# Point-charge-plus-continuum model of the strong-interaction limit

The point-charge-plus-continuum (PC) model expresses the electron repulsion at infinite coupling strength, minus the Hartree energy, as an integral over the density and its gradient. It treats each electron as a point charge in a neutral cell of positive background. This page derives the energy of one cell, sums it over the electrons, adds the zero-point motion, and evaluates the result for a model density of the Be atom.

We use Hartree atomic units: lengths are in bohr, energies are in hartree, the electron has charge $-1$, and two charges $q,q'$ at distance $r$ have energy $qq'/r$.

## 1. The quantity to be modelled

Fix a density $n(\mathbf r)$ of $N$ electrons. Let $\hat T$ be the kinetic energy and $\hat V_{ee}=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$ the repulsion. For a coupling strength $\lambda\ge0$ define

$$F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle . \tag{1}$$

The search runs over normalised antisymmetric wavefunctions with density $n$ and finite kinetic energy. An average in the minimising state is written $\langle\cdots\rangle_\lambda$. The Hartree potential and the Hartree energy are

$$v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad U=\frac12\int n\,v_H\,d^3r ,$$

and the adiabatic-connection integrand is

$$W_\lambda[n]=\langle\hat V_{ee}\rangle_\lambda-U. \tag{2}$$

We take $F_\lambda$ to be differentiable in $\lambda$. The set of trial functions in (1) does not depend on $\lambda$, so the Hellmann–Feynman theorem applies. It gives $W_\lambda$ as a derivative, and the exchange-correlation energy $E_{xc}=F_1-F_0-U$ as an integral:

$$W_\lambda=\frac{d}{d\lambda}\,(F_\lambda-\lambda U),\qquad E_{xc}=\int_0^1W_\lambda\,d\lambda . \tag{3}$$

To find the limit of large $\lambda$, compare the minimiser with any trial function $\Psi$ of the same density. Since $\langle\hat T\rangle_\lambda\ge0$, equation (1) implies

$$\langle\hat V_{ee}\rangle_\lambda\le\langle\hat V_{ee}\rangle_\Psi+\frac{\langle\hat T\rangle_\Psi}{\lambda}.$$

The last term vanishes as $\lambda\to\infty$, whichever $\Psi$ was chosen. The minimiser is itself a trial function, so its repulsion cannot lie below the infimum over all of them. Therefore

$$W_\infty[n]=\lim_{\lambda\to\infty}W_\lambda=\inf_{\Psi\to n}\langle\hat V_{ee}\rangle_\Psi-U. \tag{4}$$

We define $W'_\infty$ as the coefficient in $W_\lambda=W_\infty+W'_\infty\lambda^{-1/2}+\dots$, a form that Section 7 derives within the model. The prime is a label and does not denote a derivative.

## 2. An electrostatic identity

Place $N$ point electrons at $\mathbf r_1,\dots,\mathbf r_N$ in a fictitious continuum of positive charge with density $n(\mathbf r)$. Without the self-energies of the point charges, the electrostatic energy of this arrangement is

$$E_{\rm es}=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}-\sum_iv_H(\mathbf r_i)+U .$$

The three terms are the repulsion of the electrons, their attraction to the continuum, and the self-energy of the continuum.

In a state with density $n$, any one-body sum has the average $\langle\sum_if(\mathbf r_i)\rangle=\int nf\,d^3r$. The second term therefore averages to $-2U$, and

$$\langle E_{\rm es}\rangle_\Psi=\langle\hat V_{ee}\rangle_\Psi-U,\qquad W_\lambda=\langle E_{\rm es}\rangle_\lambda . \tag{5}$$

Thus $W_\infty$ is the lowest mean electrostatic energy of a neutral system of point charges and continuum, subject to the electrons having the density $n$. No model assumption has entered so far.

## 3. Premises of the model

- **P1, independent cells.** At infinite coupling each electron has its own cell of the continuum, and $E_{\rm es}$ is replaced by the sum of the internal energies of the cells. Interactions between cells, and overlaps or gaps between them, are left out.
- **P2, shape and filling.** A cell is a sphere. Its positive charge density is the linear function that has the value and the gradient of $n$ at the position of the electron. Second and higher derivatives of $n$ are left out.
- **P3, neutrality and zero dipole.** The radius and the centre of the sphere are chosen so that the cell, electron included, has zero charge and zero dipole moment.
- **P4, truncation.** The cell energy is kept through second order in the gradient, and this form is used at every point of the density.
- **P5, oscillation.** At large finite $\lambda$, each electron moves independently in the field of its own cell, which is held fixed. The gradient is set to zero in this step.

By P1 to P3 the energy of a cell is a function $e_{\rm cell}(\mathbf r)$ of the position of its electron. The sum over cells is then a one-body sum, whose average is

$$W_\infty^{\rm PC}=\int n(\mathbf r)\,e_{\rm cell}(\mathbf r)\,d^3r . \tag{6}$$

We describe the density at the electron by a length and a dimensionless gradient:

$$r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \gamma=\frac{|\nabla n|\,r_s}{n}. \tag{7}$$

## 4. Geometry of a cell

Let $R$ be the radius of the sphere and $\mathbf s$ the position measured from its centre. The polar angle $\theta$ is measured from the direction of $\nabla n$. With $g=|\nabla n|$ and the central value $n_c$, the positive charge density is $\rho=n_c+gs\cos\theta$.

**Neutrality.** The term in $\cos\theta$ integrates to zero over the sphere, so a total positive charge of one requires $\tfrac{4\pi}{3}R^3n_c=1$. With $x=s/R$ and the tilt $\varepsilon=gR/n_c$, the density becomes

$$\rho=\frac{3}{4\pi R^3}\,(1+\varepsilon x\cos\theta),\qquad 0\le x\le1. \tag{8}$$

**Zero dipole.** By axial symmetry the dipole moment of $\rho$ points along the axis. Using $\int\cos^2\theta\,d\Omega=4\pi/3$, we find

$$\int\rho\,s\cos\theta\,d^3s=\varepsilon R\int_0^1x^4\,dx=\frac{\varepsilon R}{5}.$$

An electron on the axis at distance $d$ from the centre contributes the moment $-d$. The two moments cancel when

$$d=\frac{\varepsilon R}{5}. \tag{9}$$

The electron thus sits at the centroid of the positive charge, on the denser side of the sphere.

**Density at the electron.** The variables (7) refer to the electron, where the density is $n=n_c+gd=n_c(1+\varepsilon^2/5)$. Neutrality and the definition of $r_s$ give $n_cR^3=nr_s^3$. Inserting these relations into $\gamma=\varepsilon\,(r_s/R)(n_c/n)$ yields

$$R=r_s\left(1+\frac{\varepsilon^2}{5}\right)^{1/3},\qquad \gamma=\varepsilon\left(1+\frac{\varepsilon^2}{5}\right)^{-4/3}. \tag{10}$$

The density (8) is non-negative throughout the sphere when $\varepsilon\le1$. On this interval $\gamma$ increases with $\varepsilon$, because

$$\frac{d\gamma}{d\varepsilon}=\left(1-\frac{\varepsilon^2}{3}\right)\left(1+\frac{\varepsilon^2}{5}\right)^{-7/3}>0 .$$

Hence there is one cell with non-negative filling for each $\gamma$ from zero to $\gamma_{\max}=(5/6)^{4/3}$, which equals 0.784. At larger $\gamma$ the model is defined by P4.

## 5. Energy of a cell

**Potential of the positive charge.** The Legendre expansion of the Coulomb kernel shows that a charge density $\rho_l(s)P_l(\cos\theta)$ confined to the sphere produces inside it the potential

$$\phi_l=\frac{4\pi P_l(\cos\theta)}{2l+1}\left[\frac1{s^{l+1}}\int_0^s\rho_l(t)\,t^{l+2}\,dt+s^l\int_s^R\rho_l(t)\,t^{1-l}\,dt\right].$$

The density (8) has components with $l=0$ and $l=1$, which give

$$\phi_0=\frac3R\left[\frac{x^2}{3}+\frac{1-x^2}{2}\right]=\frac{3-x^2}{2R}, \tag{11}$$

$$\phi_1=\frac{\varepsilon\cos\theta}{R}\left[\frac{x^3}{5}+\frac{x(1-x^2)}{2}\right]=\frac{\varepsilon\cos\theta}{R}\left(\frac x2-\frac{3x^3}{10}\right). \tag{12}$$

**Attraction of the electron.** By (9) the electron is at $x=\varepsilon/5$ and $\theta=0$. Its energy $-(\phi_0+\phi_1)$ is

$$e_{\rm att}=-\frac1R\left(\frac32-\frac{\varepsilon^2}{50}+\frac{\varepsilon^2}{10}-\frac{3\varepsilon^4}{1250}\right)=-\frac1R\left(\frac32+\frac{2\varepsilon^2}{25}-\frac{3\varepsilon^4}{1250}\right). \tag{13}$$

**Self-energy of the positive charge.** This energy is $\tfrac12\int\rho\,(\phi_0+\phi_1)\,d^3s$. The cross terms between $l=0$ and $l=1$ vanish in the angular integral, which leaves

$$e_{\rm self}=\frac{3}{4R}\int_0^1x^2(3-x^2)\,dx+\frac{\varepsilon^2}{2R}\int_0^1x^3\left(\frac x2-\frac{3x^3}{10}\right)dx=\frac1R\left(\frac35+\frac{\varepsilon^2}{35}\right). \tag{14}$$

**Sum.** Adding (13) and (14), and eliminating $R$ with (10), gives the cell energy in closed form:

$$e_{\rm cell}=\frac1{r_s}\left(1+\frac{\varepsilon^2}{5}\right)^{-1/3}\left(-\frac9{10}-\frac{9\varepsilon^2}{175}+\frac{3\varepsilon^4}{1250}\right). \tag{15}$$

For small tilt, $(1+\varepsilon^2/5)^{-1/3}=1-\varepsilon^2/15+O(\varepsilon^4)$, and (10) gives $\varepsilon^2=\gamma^2+O(\gamma^4)$. The coefficient of $\gamma^2/r_s$ then has three parts. The attraction contributes $-2/25$ and the self-energy contributes $1/35$. The growth of the radius contributes $(9/10)(1/15)=3/50$. Their sum is

$$-\frac2{25}+\frac1{35}+\frac3{50}=\frac{-28+10+21}{350}=\frac3{350},$$

so that

$$e_{\rm cell}=\frac1{r_s}\left(-\frac9{10}+\frac3{350}\,\gamma^2+O(\gamma^4)\right). \tag{16}$$

**Field outside the cell.** For $s>R$ the positive charge produces the potential $1/s+d\cos\theta/s^2$, and the electron produces $-\sum_{l\ge0}d^lP_l(\cos\theta)/s^{l+1}$. The terms with $l=0$ and $l=1$ cancel, as P3 requires. Each remaining multipole moment is proportional to $d^l$ with $l\ge2$, and is therefore of order $\varepsilon^2$ or higher.

The interaction of two non-overlapping cells is bilinear in their moments, so it starts at fourth order in the gradient. For such cells, the interaction left out in P1 does not affect the terms displayed in (16).

How much of the cell energy is lost by stopping at second order in the gradient? The plot compares $r_s\,e_{\rm cell}$, which depends on $\gamma$ alone, from the closed form (15) with (10) and from the two displayed terms of (16). Both curves rise from the uniform value $-9/10$ and the closed form rises faster, but at $\gamma_{\max}$ = 0.784, where non-negative filling ends, the gap between them is still only 0.19 percent of the magnitude of the cell energy.

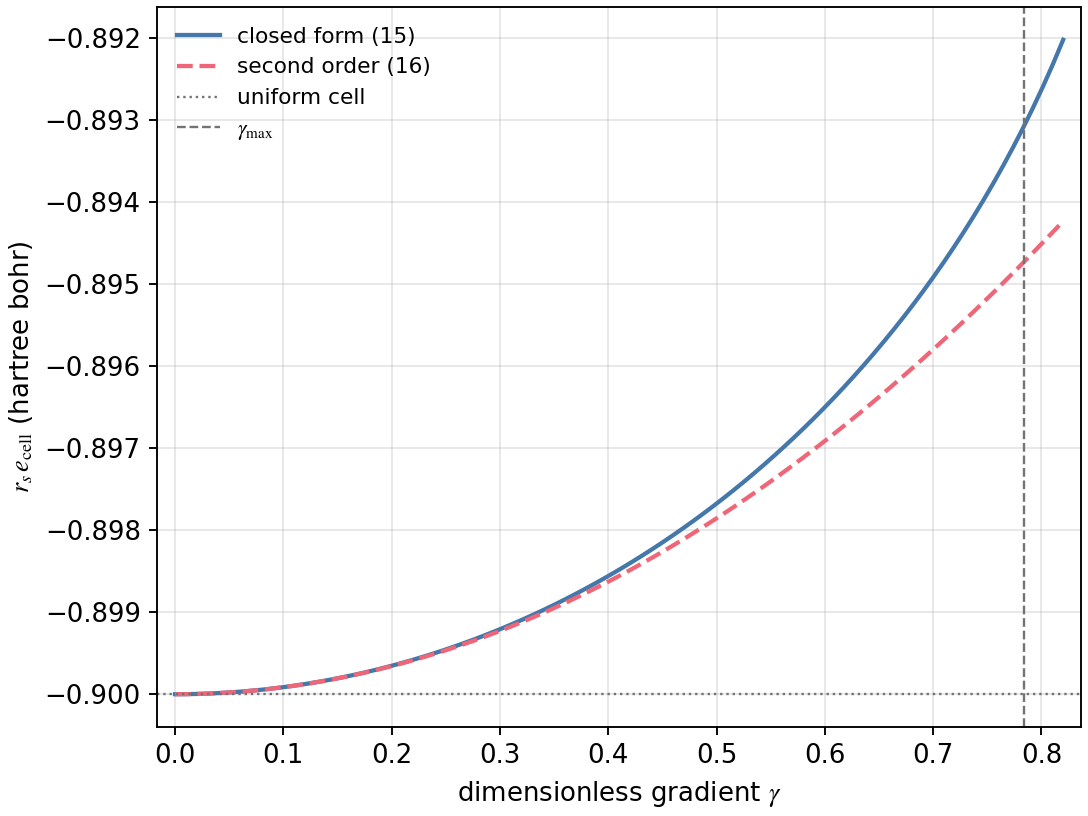

## 6. The functional for $W_\infty$

By P4 we insert the two displayed terms of (16) into (6). From (7),

$$\frac n{r_s}=\left(\frac{4\pi}3\right)^{1/3}n^{4/3},\qquad \frac{n\gamma^2}{r_s}=\frac{r_s|\nabla n|^2}{n}=\left(\frac3{4\pi}\right)^{1/3}\frac{|\nabla n|^2}{n^{4/3}} .$$

The result is

$$\boxed{W_\infty^{\rm PC}[n]=\int\left[A\,n^{4/3}+B\,\frac{|\nabla n|^2}{n^{4/3}}\right]d^3r} \tag{17}$$

with

$$A=-\frac9{10}\left(\frac{4\pi}3\right)^{1/3},\qquad B=\frac3{350}\left(\frac3{4\pi}\right)^{1/3}.$$

Numerically, $A$ = −1.451 and $B$ = 0.005317. The local term is negative, and the gradient term raises the energy. By (16), the ratio of their magnitudes is

$$\frac{W_{\rm grad}}{|W_{\rm loc}|}=\frac{\gamma_{\rm rms}^2}{105},\qquad \gamma_{\rm rms}^2=\frac{\int n^{4/3}\gamma^2\,d^3r}{\int n^{4/3}\,d^3r}, \tag{18}$$

where $W_{\rm loc}$ and $W_{\rm grad}$ denote the first and second terms of (17).

## 7. Zero-point motion and $W'_\infty$

Equations (1) and (5) show that $F_\lambda-\lambda U$ is the minimum of $\langle\hat T+\lambda E_{\rm es}\rangle$ at fixed density. Under P1 and P5 we replace this operator by a sum of one-electron Hamiltonians, one for each uniform cell. With $\varepsilon=0$ and $R=r_s$, equations (11) and (14) give the electrostatic energy of a cell whose electron is displaced by $s\le r_s$:

$$e(s)=\frac{3}{5r_s}-\phi_0(s)=-\frac9{10r_s}+\frac{s^2}{2r_s^3}. \tag{19}$$

The cell Hamiltonian $-\tfrac12\nabla^2+\lambda e(s)$ is thus an isotropic harmonic oscillator with frequency

$$\omega=\frac{\sqrt\lambda}{r_s^{3/2}} .$$

Its ground state is proportional to $\exp(-\omega s^2/2)$, with energy $3\omega/2$ above the minimum and mean square displacement $\langle s^2\rangle=3/(2\omega)$. The probability density at the cell boundary, relative to the centre, is $\exp(-\omega r_s^2)=\exp(-\sqrt{\lambda r_s})$. At fixed $r_s$ this falls faster than any power of $1/\lambda$, so we may continue the parabola (19) to all $s$ in the large-$\lambda$ expansion.

The ground-state energy per electron is

$$f_\lambda=-\frac{9\lambda}{10r_s}+\frac{3\sqrt\lambda}{2r_s^{3/2}} .$$

Differentiating as in (3) gives the contribution of one electron to $W_\lambda$:

$$w_\lambda=\frac{df_\lambda}{d\lambda}=-\frac9{10r_s}+\frac{3}{4r_s^{3/2}}\,\frac1{\sqrt\lambda}. \tag{20}$$

Averaging (19) directly gives the same result, since $\langle s^2\rangle/(2r_s^3)=3/(4\omega r_s^3)$ equals the second term of (20). The coefficient is $3/4$ and not $3/2$ because half of the zero-point energy is kinetic, and $W_\lambda$ contains the potential half.

We weight the coefficient of $\lambda^{-1/2}$ with the density, as in (6), and use $r_s^{-3/2}=(4\pi n/3)^{1/2}$. This gives the local part of $W'_\infty$:

$$\boxed{W_\infty^{\prime\,\rm loc}[n]=C\int n^{3/2}\,d^3r,\qquad C=\frac34\left(\frac{4\pi}3\right)^{1/2}=\frac{\sqrt{3\pi}}2} \tag{21}$$

Numerically, $C$ = 1.535. Equation (17) rests on P1 to P4, and (21) rests on P1 to P3 and P5.

## 8. Consequences

**Scaling.** Replace $n(\mathbf r)$ by $\kappa^3n(\kappa\mathbf r)$ with $\kappa>0$. Both integrands in (17) gain a factor $\kappa^4$ and the volume element gives $\kappa^{-3}$, so $W_\infty^{\rm PC}$ is multiplied by $\kappa$. The definition (4) scales in the same way, because every distance in $\hat V_{ee}$ and $U$ is divided by $\kappa$. The same count multiplies (21) by $\kappa^{3/2}$.

**Spin.** Equations (17) and (21) contain the total density and no spin density. They therefore assign the same values to integer and to fractional spin occupations that share one total density.

**Tails.** In an exponential tail, $|\nabla n|/n$ tends to a constant and $\gamma$ grows without bound. The gradient integrand in (17) nevertheless decays as $n^{2/3}$, so its integral converges.

## 9. Illustration: a model density for Be

We describe the Be atom by a determinant $\Phi$ with the configuration $1s^22s^2$, built from the normalised Slater functions

$$\chi_1=\sqrt{\frac{\zeta_1^3}{\pi}}\;e^{-\zeta_1r},\qquad \chi_2=\sqrt{\frac{\zeta_2^5}{3\pi}}\;r\,e^{-\zeta_2r}.$$

The exponents are assumed parameters, $\zeta_1$ = 3.7 and $\zeta_2$ = 1.0 in inverse bohr, so the numbers below belong to this model density. The overlap of the two functions is

$$S=\frac{24}{(\zeta_1+\zeta_2)^4}\sqrt{\frac{\zeta_1^3\zeta_2^5}{3}},$$

which equals 0.202. Orthonormal orbitals and the four-electron density follow as

$$u_1=\chi_1,\qquad u_2=\frac{\chi_2-S\chi_1}{\sqrt{1-S^2}},\qquad n=2u_1^2+2u_2^2 .$$

For this spherical density, (17) and (21) are radial integrals with $d^3r=4\pi r^2dr$ and $|\nabla n|=|dn/dr|$.

Equation (4) supplies two bounds for comparison. The repulsion is positive, so $W_\infty\ge-U$. The determinant is an admissible trial function, so $W_\infty\le E_x$, where $E_x=\langle\hat V_{ee}\rangle_\Phi-U$ is its exchange energy. By the shell theorem, the Coulomb integral of a spherical distribution $p(r)$ with itself is

$$J[p]=8\pi\int_0^\infty r\,p(r)\,Q_p(r)\,dr,\qquad Q_p(r)=4\pi\int_0^rt^2p(t)\,dt .$$

The Slater–Condon rules for two doubly occupied orbitals then give $E_x=-J[u_1^2]-J[u_2^2]-2J[u_1u_2]$, and the Hartree energy is $U=\tfrac12J[n]$. Radial quadrature yields the following values.

| Quantity | Value (hartree) |
|---|---|
| Local term $W_{\rm loc}$ | -4.629 |
| Gradient term $W_{\rm grad}$ | 0.608 |
| $W_\infty^{\rm PC}$, equation (17) | -4.021 |
| $W_\infty^{\prime\,\rm loc}$, equation (21) | 5.680 |
| Upper bound $E_x$ | -2.720 |
| Lower bound $-U$ | -7.330 |

The gradient term cancels 13.1 percent of the local term, which by (18) corresponds to $\gamma_{\rm rms}$ = 3.72. This exceeds $\gamma_{\max}$, so the value for this density relies on P4 to extend (16) beyond the range of cells with non-negative filling. The resulting $W_\infty^{\rm PC}$ satisfies both bounds and lies 1.30 hartree below the exchange energy of the determinant.